**Subject: Cell size and relaxation for the defect series**

Hi Nandini,

Use a 15 Å cubic cell and let it relax. That keeps the elastic finite-size error within your 10 meV for every host on the list, with shear moduli $\mu$ from 40 to 200 GPa.

The maps come from linear elasticity for an isotropic host. The defect pushes equally in all directions, with strength $P$ = 10 eV, and the bulk modulus $B$ is 160 GPa throughout. The shift is the energy relative to one isolated defect. Follow the 15 Å level across both panels and note where you are relative to the solid lines; above them, the error is below 10 meV.

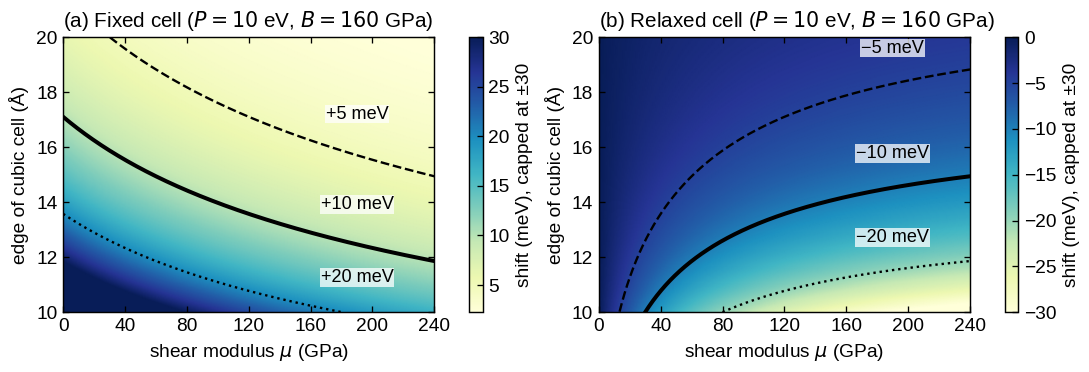

In (b) you stay above the line over your whole range. In (a) you start below it and cross it on the way right; the hosts left of that crossing rule out a fixed cell at this size.

The lines slope in opposite ways for a reason. A fixed cell must compress the material around the defect, and this costs most when the host is soft in shear. A relaxed cell can swell uniformly, a freedom the surroundings of an isolated defect don't have. That lowers the energy too far, most of all in hosts that are stiff in shear.

If you add stiffer hosts later, read the height at which the solid line in (a) meets the left axis. There the shift is $+P^2/(2VB)$, with $V$ the cell volume. The relaxed shift tends to the same size, with a minus sign, as $\mu\to\infty$. So that height is also the ceiling for the solid line in (b), and a cell that large is safe for any $\mu$, fixed or relaxed. It needs about 1.5 times as many atoms as the 15 Å cell.

Strongly anisotropic hosts need their full elastic tensor, so check those separately before you submit the runs.

Best,
Tomás